How the transition-state rate of a Na⁺–Cl⁻ pair responds to changes of coordinate, surface, mass, temperature and field

Transition-state theory (TST) assigns a rate to a dividing surface in configuration space: the equilibrium one-way flux through the surface, divided by the population on the reactant side. We write this rate in terms of a free-energy profile, apply it to an ion pair, and then change one thing at a time. At each "Predict", settle on a sign and a rough size before you read on.

The rate from a free-energy profile

The nuclei obey classical mechanics, with Cartesian coordinates q_i, masses m_i and energy Σ p_i²/(2m_i) + U(q), where U does not depend on the masses. The system is in canonical equilibrium at temperature T, and β = 1/(k_B T). A collective variable s(q) is a function of the positions that is smooth and has a nonzero gradient on the dividing surface s = s*. The reactant region R is s < s*. With δ the Dirac function, Θ the unit step, ṡ = ds/dt and ⟨…⟩ the canonical average, the TST rate is

k = ⟨δ(s − s*) ṡ Θ(ṡ)⟩ / ⟨Θ(s* − s)⟩.   (1)

This definition counts each outward crossing as a reaction. Every rate below is this quantity for a stated surface.

If P(s) is the probability density of s, the free-energy profile is F(s) = −k_B T ln P(s) + constant. Dimensional quantities inside logarithms are measured in fixed units. Another choice of units adds a constant, which cancels from rates and from differences along a profile.

Predict. Is the profile F(s) enough to determine k?

It is not, because a flux is a density times a velocity, and F supplies the density. The velocity is ṡ = Σ (∂s/∂q_i) p_i/m_i. At fixed positions the momenta are independent Gaussian variables with mean zero and variance m_i k_B T. Hence ṡ is Gaussian with mean zero and variance k_B T Z, where

Z(q) = Σ (1/m_i)(∂s/∂q_i)².   (2)

Integrating ṡ times this Gaussian over positive ṡ gives (k_B T Z/2π)^(1/2). What remains is an average over positions on the surface, defined for any function X by ⟨X⟩_s* = ⟨δ(s − s*) X⟩/⟨δ(s − s*)⟩. The denominator of this average is P(s*), and the denominator of (1) is the integral of P over R. The normalisation of P cancels, leaving

k = (k_B T/2π)^(1/2) ⟨Z^(1/2)⟩_s* exp(−βF(s*)) / ∫_R exp(−βF(s)) ds.   (3)

Predict. Replace s by u = g(s), with g smooth and g′ > 0, and put the surface at u* = g(s*). Which ingredients of (3) change?

The surface and the region R contain the same configurations as before, so this is a relabelling. Probability is conserved, P_u du = P_s ds, which gives P_u = P_s/g′. The chain rule multiplies each derivative in (2) by g′. With the same additive constant in both profiles,

F_u = F_s + k_B T ln g′,   Z_u^(1/2) = g′ Z_s^(1/2).   (4)

On the surface g′ is a constant and comes out of the average. In the numerator of (3) the factor g′ from Z^(1/2) then cancels the factor 1/g′ from exp(−βF). The denominator is unchanged, since exp(−βF_u) du = exp(−βF_s) ds. So k is invariant. The same cancellation shows that the geometric free energy

G(s) = F(s) − k_B T ln ⟨Z^(1/2)⟩_s   (5)

has the same value on a given surface under either label. The numerator of (3) is (k_B T/2π)^(1/2) exp(−βG(s*)).

The model pair

Take one Na⁺ ion and one Cl⁻ ion in a model gate oxide, treated as a homogeneous, isotropic host in which both ions can move. The given masses are m_Na = 23 amu and m_Cl = 35 amu, and the temperature is 500 K. The separation vector points from Cl⁻ to Na⁺ and has length r. After averaging over the host, its probability per unit volume is proportional to exp(−βw(r)), which defines the potential of mean force w. We assume the form

w(r) = W(3x² − 2x³),   x = (r − r_a)/d,   d = r_b − r_a,   (6)

for 0 ≤ r ≤ r_a + 3d/2, a range that contains every surface used below. The assumed parameters are a well at r_a = 2.5 Å, a barrier top at r_b = 4.0 Å and a height W = 0.5 eV, all taken to be independent of temperature. The numbers that follow belong to this model and make no claim about a real oxide.

The slope is w′ = K(r − r_a)(r_b − r)/d, with K = 6W/d² = 1.33 eV/Å². The curvature is therefore +K in the well and −K at the top. The reduced height is βW = 11.6.

A spherical shell has volume 4πr² dr, so the profile along r is

F_r = w(r) − 2k_B T ln r + constant.   (7)

The gradient of r with respect to the position of either ion is a unit vector, and r does not depend on the host coordinates. Thus Z_r = 1/m_Na + 1/m_Cl = 1/μ, with reduced mass μ = 13.9 amu. Because Z_r is constant, G equals F_r up to a constant. For a dividing sphere of radius ρ, equation (3) becomes

k(ρ) = v ρ² exp(−βw(ρ))/I(ρ),   I(ρ) = ∫ r² exp(−βw(r)) dr from 0 to ρ,   (8)

where v = (k_B T/2πμ)^(1/2). Our reference is the sphere ρ = r_b, for which numerical integration gives k₀ = 1.09 × 10⁸ s⁻¹.

For an estimate, replace w in the well by the parabola K(r − r_a)²/2, replace r² by r_a², and extend the integral over the whole line. Then I ≈ r_a²(2πk_B T/K)^(1/2), and

k₀ ≈ (1/2π)(K/μ)^(1/2) (r_b/r_a)² exp(−βW).   (9)

This gives 1.13 × 10⁸ s⁻¹, which is 1.04 times the integrated value.

Change 1: use r² in place of r

Predict. Keep the sphere r = r_b but describe it with u = r². Define the barrier ΔF as the profile at r_b minus the profile at r_a. Does ΔF rise or fall, by how much, and what happens to k?

Reasoning. A fixed interval du covers a range dr = du/(2r), which is narrower at the barrier than in the well. The barrier loses density relative to the well, so ΔF rises. With g′ = 2r, equations (4) and (7) give

F_u = w(r) − k_B T ln r + constant,   Z_u = 4r²/μ.   (10)

The two barriers are ΔF_r = W − 2k_B T ln(r_b/r_a) and ΔF_u = W − k_B T ln(r_b/r_a). The rise is k_B T ln(r_b/r_a) = 20.3 meV, and it multiplies exp(−βΔF) by r_a/r_b.

Since k is invariant, another factor must compensate. To find it, write (3) as k = A exp(−βΔF), with

A = (k_B T/2π)^(1/2) ⟨Z^(1/2)⟩_s*/ℓ,   ℓ = ∫_R exp(−β[F(s) − F(s_a)]) ds.

Here s_a is the value of the variable at r_a, and ℓ is the width of the well in that variable. On passing from r to r², the factor Z^(1/2) on the surface is multiplied by 2r_b, while ℓ is multiplied by 2r_a. The prefactor A therefore grows by r_b/r_a.

Calculation. Integrating separately in each variable gives:

Variable r: ΔF = 0.459 eV, A = 4.67 × 10¹² s⁻¹, k = 1.09 × 10⁸ s⁻¹.
Variable r²: ΔF = 0.480 eV, A = 7.47 × 10¹² s⁻¹, k = 1.09 × 10⁸ s⁻¹.

Combining the barrier of the second line with the prefactor of the first would give 0.625 times the correct TST rate. The difference of G between r_b and r_a is 0.459 eV in both descriptions.

For the variable rⁿ with n > 0, the same steps give ΔF = W + (n − 3)k_B T ln(r_b/r_a). This barrier grows without bound as n increases, while k stays at k₀.

Change 2: move the dividing sphere

Predict. One reader plots F_r and another plots F_u. Each puts the dividing surface at the maximum of her own curve and then applies (3) correctly. Do they obtain the same rate? If not, whose is larger?

Reasoning. The maxima lie on different spheres, so invariance no longer applies. The numerator of the rate is proportional to exp(−βG), which has a local minimum where G has its maximum. That is the first reader's sphere, since G and F_r differ by a constant. The denominator changes by the population between the two spheres, which carries the barrier's weight exp(−βW). We therefore expect the second reader to find the larger rate.

For the size, set the derivatives of (7) and (10) to zero. The maximum of F_r, at radius r_G, satisfies w′ = 2k_B T/r. The maximum of F_u, at radius r_U, satisfies w′ = k_B T/r. Near the top we put w′ ≈ K(r_b − r) and 1/r ≈ 1/r_b, which gives

r_G ≈ r_b − 2η,   r_U ≈ r_b − η,   η = k_B T/(K r_b).

A displacement η from the maximum lowers G by approximately Kη²/2, so

k(r_U)/k(r_G) ≈ 1 + βKη²/2 = 1 + ½ k_B T/(K r_b²).

The estimates are η = 0.00808 Å and a rise of 0.101 %.

Calculation. Solving the two conditions with the full w gives r_G = 3.9836 Å and r_U = 3.9919 Å. By (8), the second rate exceeds the first by 0.103 %. The denominator grows by a fraction 4.1 × 10⁻⁷, less than a hundredth of the relative change in the rate, so the numerator decides the sign as expected.

Predict. Now move the sphere from r_b by a given distance h = 0.3 Å, first outward and then inward. Do the two changes in k have opposite signs?

Reasoning. Both moves leave the top of w, so both should raise k. The parabolic top gives the factor exp(βKh²/2) = 4.03 in either direction. The full potential (6) gives

w(r_b ± h) = W − Kh²/2 ∓ 2(h/d)³W.

The cubic term lowers the outer sphere and raises the inner one. The area factor ρ² also favours the outer sphere. The outward factor should thus lie above the parabolic estimate and the inward factor below it.

Calculation. Equation (8) gives k(r_b + h)/k₀ = 5.60 and k(r_b − h)/k₀ = 2.86.

Change 3: deform the surface

Predict. Let θ be the angle between the separation vector and a fixed axis. Choose s = r − h cos θ, with the same h and with s* = r_b. Half of the surface moves outward and half moves inward. Does k keep the value k₀?

Reasoning. The new variable is not a function of r alone, so (4) does not apply. With c = cos θ, the surface lies at ρ = r_b + hc. Both halves leave the top of w, so we expect a rise. Since c is uniformly distributed over directions, the parabolic top gives the estimate

k/k₀ ≈ ½ ∫ exp(βKh²c²/2) dc from −1 to 1 = 1.74.

This is smaller than the estimate for a sphere displaced by h, because |hc| < h away from the poles.

Calculation. The gradient of s with respect to the separation vector has a radial component 1 and a polar component (h sin θ)/r. Therefore

Z = [1 + h²(1 − c²)/r²]/μ,

which varies over the surface, so the average in (3) has to be carried out. At fixed c we have ds = dr, and the joint density of s and c is proportional to r² exp(−βw). Equation (3) becomes

k = ½ (v/D) ∫ ρ² exp(−βw(ρ)) [1 + h²(1 − c²)/ρ²]^(1/2) dc from −1 to 1.

The reactant integral D is the integral of r² exp(−βw), weighted by the fraction of directions that lie inside the surface. That fraction is 1 below r_b − h, equals (r_b + h − r)/(2h) between r_b − h and r_b + h, and is zero beyond.

The result is k/k₀ = 1.78. The square-root factor contributes a rise of 0.15 %, so most of the increase comes from the higher density on the surface. Changes 2 and 3 leave U and the masses, and hence every trajectory, as they were. They change k by changing which crossings (1) counts.

How strongly does k depend on how far the surface is moved from the top of w? The plot shows k/k₀ against h for the outer sphere, the inner sphere and the deformed surface, together with the two parabolic estimates, at T = 500 K and with the potential and masses held fixed. The outer sphere lies above its estimate and the inner sphere below it, by factors that grow with h, while the deformed surface, which stays close to r_b near its equator, gives the smallest rise at large h.

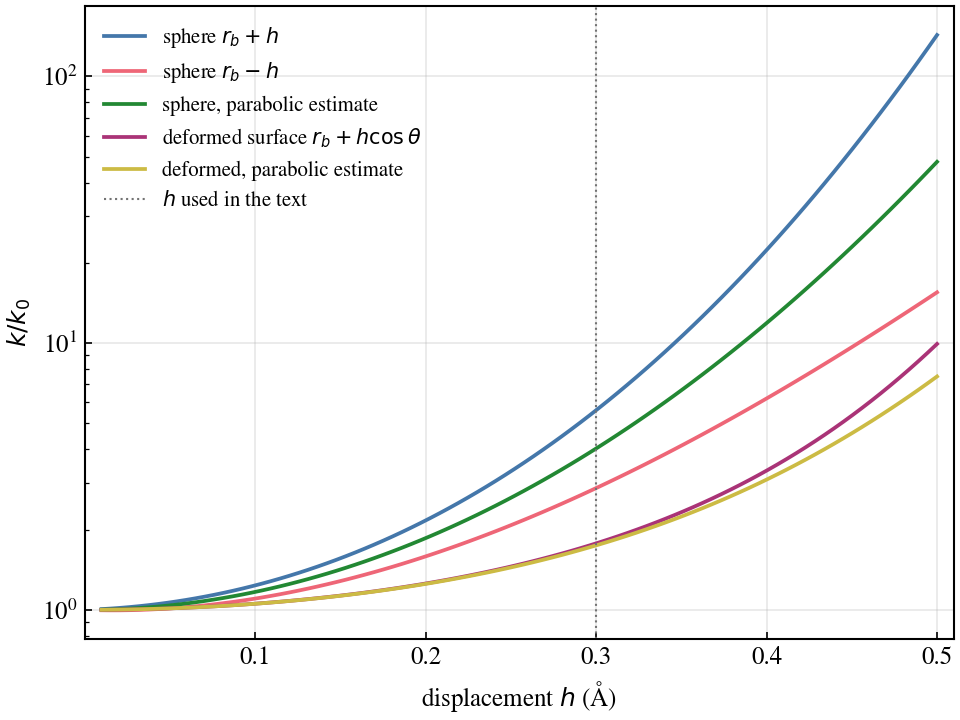

Change 4: make the chloride heavier

Predict. Return to the sphere r = r_b and raise m_Cl from 35 amu to 37 amu. Does the profile move? Is the relative change in k as large as half the relative change in the mass?

Reasoning. The momentum integrals factor out of the canonical distribution, so the distribution of positions does not depend on the masses. The profile and the integral I are unchanged. The mass acts through Z = 1/μ, giving k ∝ μ^(−1/2), and the rate falls. Differentiating gives

d ln k/d ln m_Cl = −m_Na/[2(m_Na + m_Cl)].

The magnitude is below ½, because the sodium ion supplies part of the relative velocity and is unaffected. Multiplying this slope by the relative mass change predicts a fall of 1.13 %.

Calculation. The square root of the ratio of the reduced masses gives a fall of 1.08 %. In the limit m_Cl → ∞ at fixed U, μ tends to m_Na, and k/k₀ tends to [m_Cl/(m_Na + m_Cl)]^(1/2) = 0.777, evaluated with the original masses. The masses of the host atoms do not affect this TST rate, since they enter neither F nor Z.

Change 5: raise the temperature

Predict. Heat the system from 500 K to 550 K, keeping the sphere r = r_b. An Arrhenius estimate multiplies k by exp(E_act Δ), where Δ is the old β minus the new β. Which energy should serve as E_act: ΔF_r, ΔF_u or W?

Reasoning. The rate is invariant at each temperature, so its temperature slope cannot depend on the choice between r and r². Define E_act = −d ln k/dβ. In (8), v is proportional to β^(−1/2), and d ln I/dβ = −⟨w⟩_R, where ⟨…⟩_R is the average over the reactant region with weight r² exp(−βw). Since w is independent of temperature,

E_act = W + k_B T/2 − ⟨w⟩_R.   (11)

For a parabolic well, equipartition gives ⟨w⟩_R ≈ k_B T/2, so E_act ≈ W and the rate rises. The terms by which ΔF_r and ΔF_u differ from W are proportional to T. They contribute constant factors to exp(−βΔF) and nothing to its logarithmic slope. The predicted factor is exp(WΔ) = 2.87.

Calculation. Integration gives ⟨w⟩_R = 0.541 k_B T and E_act = 0.498 eV at the starting temperature. Evaluating (8) at both temperatures gives a factor of 2.86. Holding ΔF_r or ΔF_u at its starting value would have predicted 2.64 or 2.75, and both are further from the result than the estimate with W.

Change 6: apply a field across the oxide

Assume that a uniform local field of given strength E = 0.1 V/nm adds −eEr cos θ to w and changes nothing else. Here e is the elementary charge and θ is now measured from the field direction. The pair remains in equilibrium over orientations, and the surface remains the sphere r = r_b.

Predict. The field helps pairs that point along it and hinders pairs that point against it. Does k rise, fall or stay the same? What does doubling the field do?

Reasoning. The profile contains the average of the Boltzmann factor over directions. With y = βeEr, that average is

S(y) = ½ ∫ exp(yc) dc from −1 to 1 = (sinh y)/y = 1 + y²/6 + …

Thus F_r changes by −k_B T ln S, while Z is unchanged. Equation (3) gives

k(E)/k₀ = S(βeEr_b)/⟨S(βeEr)⟩_R,   (12)

where the average is taken at zero field. The series for S contains even powers with positive coefficients, so S increases with |y|. Every reactant configuration has r < r_b, and the numerator of (12) therefore exceeds the denominator. The rate rises for either sign of the field. Expanding to second order and putting ⟨r²⟩_R ≈ r_a² gives

k(E)/k₀ ≈ 1 + (βeE)²(r_b² − r_a²)/6.

This predicts a rise of 8.75 %, and four times that rise when the field is doubled.

Calculation. Equation (12) gives a rise of 8.51 % at 0.1 V/nm and of 34.3 % at twice that field. The second rise is 4.03 times the first.

Three changes together

Predict. Use r² as the variable, raise m_Cl to 37 amu and switch on the field of 0.1 V/nm, all with the sphere r = r_b and at 500 K. What is k/k₀?

Reasoning. The relabelling contributes a factor of 1. The mass acts through Z and leaves F unchanged, while the field acts through F and leaves Z unchanged, so their factors multiply. They are 0.9892 and 1.0851. The field outweighs the mass, and the product is 1.0734.

Calculation. Insert the profile F_u − k_B T ln S and Z_u = 4r²/μ, with the new reduced mass, into (3) and integrate over u from 0 to r_b². The result is k = 1.17 × 10⁸ s⁻¹, or k/k₀ = 1.0734.